# Trading permittivity for stiffness with coated-sphere pores

**Student:** Lowering a film's permittivity from 3.0 to 2.5 removes 16.7 percent of it. Surely the bulk modulus falls by the same fraction?

**Lecturer:** Let's derive it. Take a model SiCOH skeleton: isotropic, linear, with relative permittivity $k_s>1$, bulk modulus $K_s$, shear modulus $G_s$ and an assumed Poisson ratio of 0.2. Empty spherical pores of radius $a$ sit in shells of outer radius $R$. Scaled copies fill space, all with porosity $P=a^3/R^3$.

**Student:** Then pore size must matter.

**Lecturer:** Dimensional analysis says otherwise. The static equations contain no length of their own, so $k$ depends on $k_s$ and $P$, while $K/K_s$ depends on $P$ and $K_s/G_s$.

For hydrostatic load, the shell has $u=Ar+B/r^2$ and $\sigma_r=3K_sA-4G_sB/r^3$. Setting $\sigma_r(a)=0$ and $K=\sigma_r(R)R/[3u(R)]$ gives

$$\frac{K}{K_s}=\frac{1-P}{1+3K_sP/(4G_s)}=\frac{1-P}{1+P},$$

because the chosen Poisson ratio makes $3K_s/(4G_s)=1$.

For a uniform applied field, the shell potential is $-(Cr+D/r^2)\cos\theta$. Continuity of potential and normal displacement at the pore gives $D/a^3=\beta C$, with $\beta=(k_s-1)/(2k_s+1)$. Matching a uniform medium at $R$ gives

$$k=k_s\frac{1-2\beta P}{1+\beta P},\qquad P=\frac{(2k_s+1)(k_s-k)}{(k_s-1)(2k_s+k)}.$$

**Student:** Two formulas, and still no scaling law.

**Lecturer:** Use the fraction of susceptibility removed, $x=(k_s-k)/(k_s-1)$. Eliminating $P$ gives

$$\frac{K}{K_s}=\frac{1-x}{1+bx},\qquad b=\frac{k_s+2}{3k_s}.$$

The limits in $x$, at fixed $k_s$, are

$$\frac{K}{K_s}=1-(1+b)x+b(1+b)x^2+\dots\quad(x\to0),$$

$$\frac{K}{K_s}=\frac{y}{1+b}+\frac{b\,y^2}{(1+b)^2}+\dots\quad(y=1-x\to0).$$

The two leading lines, $1-(1+b)x$ and $(1-x)/(1+b)$, cross at $x_*=1/(2+b)$.

**Student:** And if I change the skeleton's permittivity instead?

**Lecturer:** Hold $x$ fixed, so that $k$ moves with $k_s$:

$$\frac{K}{K_s}=\frac{1-x}{1+x}+\frac{2(k_s-1)x(1-x)}{3(1+x)^2}+\dots\quad(k_s\to1),$$

$$\frac{K}{K_s}=\frac{3(1-x)}{3+x}-\frac{6x(1-x)}{k_s(3+x)^2}+\dots\quad(k_s\to\infty).$$

Since $b=1/3+2/(3k_s)$ runs from 1 to $1/3$, its midpoint puts the crossover at $k_s=2$.

**Student:** So where does my film lie?

**Lecturer:** On the small-$x$ side and the large-$k_s$ side:

| Quantity | Value |
|---|---:|
| Porosity $P$ | 0.206 |
| Removed fraction $x$ | 0.250 |
| Crossover $x_*$ | 0.391 |
| Film permittivity at $x_*$ | 2.22 |
| $K/K_s$, through first order in $x$ | 0.611 |
| $K/K_s$, through second order in $x$ | 0.665 |
| $K/K_s$, full formula | 0.659 |

The model's modulus loss is 34.1 percent, larger than your permittivity reduction.

The plot below shows $K/K_s$ against $x$ for your skeleton, with $k_s$ fixed at 3.0 and the Poisson ratio at 0.2, together with the two leading lines. The full curve touches one line at each end and lies above both in between. Your film sits to the left of their crossing, at $x$ = 0.250 against $x_*$ = 0.391, but already visibly above the small-$x$ line.

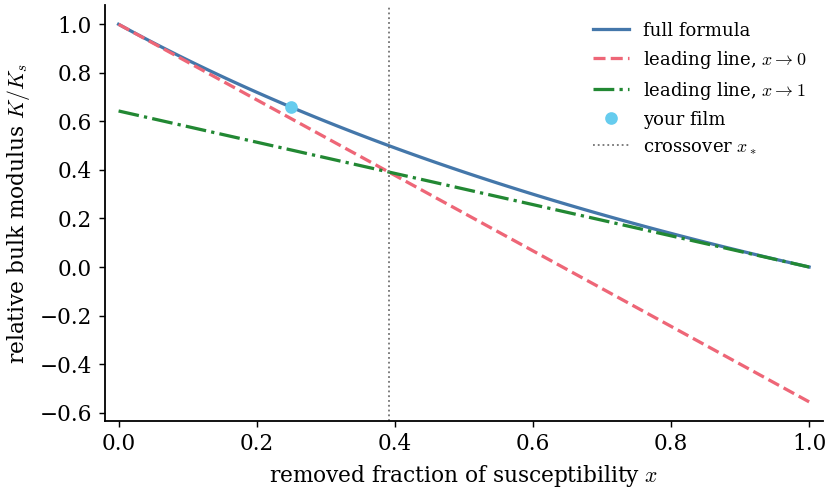

**Student:** Could a different $k_s$ make the fractional losses equal?

**Lecturer:** Not for the first pores. As $x\to0$, the ratio of fractional modulus loss to fractional permittivity loss is

$$\frac{(1+b)x}{(k_s-1)x/k_s}=\frac43+\frac{2}{k_s-1}.$$

It exceeds $4/3$ for every finite $k_s>1$. For your skeleton it is 2.33: each initial one percent reduction in permittivity costs that many percent of bulk modulus.